# Retained dose in a thin fin: model solution

**Problem.** Boron ions of 2000 eV enter one sidewall of a silicon fin of width $W=$ 8 nm. The coordinate $x$ runs along the sidewall normal, with the fin at $0<x<W$. The mean depth $R_n$ and the straggle (standard deviation) $s_n$ refer to this normal. For the model system, assumed values $R_n=$ 6 nm and $s_n=$ 4 nm represent the implant.

(a) Express the retained fraction through the depth distribution and find the best mean depth.
(b) Build the distribution from the smallest number of equal, independent, uniform displacements that singles out this depth, and solve that model in closed form.
(c) Compare it with a Gaussian distribution.
(d) Find the retained dose and the mean concentration for a sidewall dose $\Phi=$ 10¹⁴ cm$^{-2}$.

**Premises.**

- The fin is a slab, so $x$ alone decides whether an ion is retained.
- Stopping positions are distributed as in unbounded silicon. An ion assigned $x<0$ is lost through the entry wall, and one assigned $x>W$ is lost through the far wall.
- The fraction $F$ refers to all ions incident on the sidewall. No dopant moves or leaves after stopping.

## (a) General form: 4 points

Let $y=x-R_n$ have a density $p(y)$ that is even and does not increase with $|y|$. With $G(u)=\int_0^u p(y)\,dy$, which is odd in $u$,

$$F(R_n)=\int_{-R_n}^{W-R_n}p(y)\,dy=G(W-R_n)+G(R_n).$$

At fixed $s_n$ the shape of $p$ is fixed. Where $p$ is continuous, differentiation gives

$$\frac{dF}{dR_n}=p(R_n)-p(W-R_n).$$

For $R_n<W/2$ we have $|R_n|<|W-R_n|$, so the derivative is not negative. For $R_n>W/2$ it is not positive. Hence $F$ has a maximum at $R_n=W/2$, with the value

$$F_{\max}=2\,G(W/2).$$

The maximum is unique if $p$ falls strictly near $|y|=W/2$.

## (b) Smallest model: 8 points

Write $y$ as a sum of $N$ independent displacements, each uniform on an interval of length $b_N$ centred at zero. Each has variance $b_N^2/12$. The total variance must be $s_n^2$, so

$$b_N=s_n\sqrt{12/N}.$$

**One displacement.** Here $p=1/b_1$ for $|y|<b_1/2$, with $b_1=\sqrt{12}\,s_n=$ 13.9 nm, which exceeds $W$. As long as the whole fin lies under this box,

$$F_1=\frac{W}{b_1}\qquad\text{for}\qquad W-\frac{b_1}{2}\le R_n\le\frac{b_1}{2}.$$

This is a plateau. It contains $W/2$ but does not single it out, so $N=1$ is insufficient.

**Two displacements.** Set $a=b_2=\sqrt6\,s_n=$ 9.80 nm. The density of the sum is the overlap length of two intervals of length $a$ shifted by $y$, divided by $a^2$:

$$p_2(y)=\frac{a-|y|}{a^2}\quad(|y|\le a),\qquad p_2(y)=0\quad(|y|>a).$$

For $0\le u\le a$ this gives

$$G_2(u)=\frac{u}{a}-\frac{u^2}{2a^2}.$$

In the present fin $W<a$. For $0\le R_n\le W$ both arguments in part (a) therefore lie between 0 and $a$, and

$$F_2=\frac{W}{a}-\frac{(W-R_n)^2+R_n^2}{2a^2}.$$

Use $(W-R_n)^2+R_n^2=W^2/2+2(R_n-W/2)^2$ and $a^2=6s_n^2$:

$$\boxed{F_2=\frac{W}{\sqrt6\,s_n}-\frac{W^2}{24s_n^2}-\frac{(R_n-W/2)^2}{6s_n^2}}$$

The last term vanishes at $R_n=W/2$ and lowers $F_2$ elsewhere in $0\le R_n\le W$. By the sign of the derivative in part (a), no mean depth outside this interval gives more. The maximum is therefore unique, and $N=2$ is the smallest number that shows it for this fin.

**Numbers.** At $R_n=$ 6 nm the model gives $F_2=$ 0.6082. The losses follow from the two tails of $p_2$:

$$L_{\text{entry}}=\frac{(a-R_n)^2}{2a^2}=0.0751,\qquad L_{\text{far}}=\frac{(a-W+R_n)^2}{2a^2}=0.3167.$$

The three fractions add up to 1. At the best depth, $R_n=W/2=$ 4 nm, the retained fraction is 0.6498.

## (c) Comparison with the Gaussian statement: 6 points

For the Gaussian density

$$p(y)=\frac{1}{\sqrt{2\pi}\,s_n}\exp\!\left(-\frac{y^2}{2s_n^2}\right),\qquad G(u)=\frac12\,\mathrm{erf}\!\left(\frac{u}{\sqrt2\,s_n}\right),$$

the general form becomes

$$\boxed{F=\frac12\left[\mathrm{erf}\!\left(\frac{W-R_n}{\sqrt2\,s_n}\right)+\mathrm{erf}\!\left(\frac{R_n}{\sqrt2\,s_n}\right)\right]}$$

The Gaussian falls strictly with $|y|$, so the maximum at $R_n=W/2$ is unique for every $W>0$ and $s_n>0$:

$$F_{\max}=\mathrm{erf}\!\left(\frac{W}{2\sqrt2\,s_n}\right).$$

The small model is the member $N=2$ of a sequence whose limit is the Gaussian. At fixed $s_n$, the central limit theorem makes the distribution of $y$ tend to the Gaussian as $N\to\infty$. Since $F_N$ is the probability of $-R_n<y<W-R_n$, it tends to the Gaussian $F$ at each $R_n$.

Which of the distributions single out a best mean depth? The plot shows the retained fraction $F$ against $R_n$ for one displacement, two displacements and the Gaussian, with $W=$ 8 nm and $s_n=$ 4 nm held fixed. One displacement gives a flat plateau around $W/2$, while two displacements already give a single maximum there, as the Gaussian does.

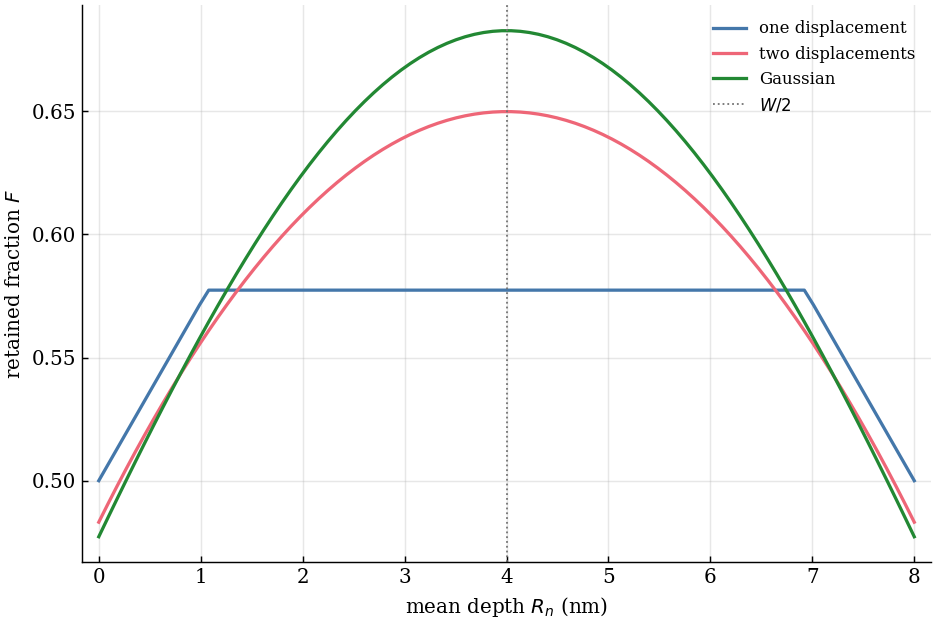

| Distribution | $F$ at $R_n=$ 6 nm | $F$ at $R_n=W/2$ |
|---|---:|---:|
| One displacement | 0.5774 | 0.5774 |
| Two displacements | 0.6082 | 0.6498 |
| Gaussian | 0.6247 | 0.6827 |

The two-displacement model and the Gaussian share the form $G(W-R_n)+G(R_n)$, the best depth $W/2$ and the maximum $2G(W/2)$. They differ in the function $G$. At the best depth the Gaussian fraction is higher by 0.0329.

For the Gaussian at $R_n=$ 6 nm, the entry-wall loss is $\frac12\mathrm{erfc}[R_n/(\sqrt2 s_n)]=$ 0.0668 and the far-wall loss is $\frac12\mathrm{erfc}[(W-R_n)/(\sqrt2 s_n)]=$ 0.3085. The far-wall loss is the larger one because the mean lies beyond the middle of the fin.

## (d) Dose and concentration: 2 points

The dose $\Phi$ counts ions per unit area of sidewall. The retained dose is $F\Phi$, and its average over the width is

$$\bar n=\frac{F\Phi}{W}.$$

With the Gaussian distribution, the model gives:

| $R_n$ (nm) | $F\Phi$ (cm$^{-2}$) | $\bar n$ (cm$^{-3}$) |
|---:|---:|---:|
| 6 | 6.25 × 10¹³ | 7.81 × 10¹⁹ |
| 4 | 6.83 × 10¹³ | 8.53 × 10¹⁹ |

At fixed $s_n$, $W$ and $\Phi$, moving the mean depth to the middle of the fin multiplies both quantities by 1.09.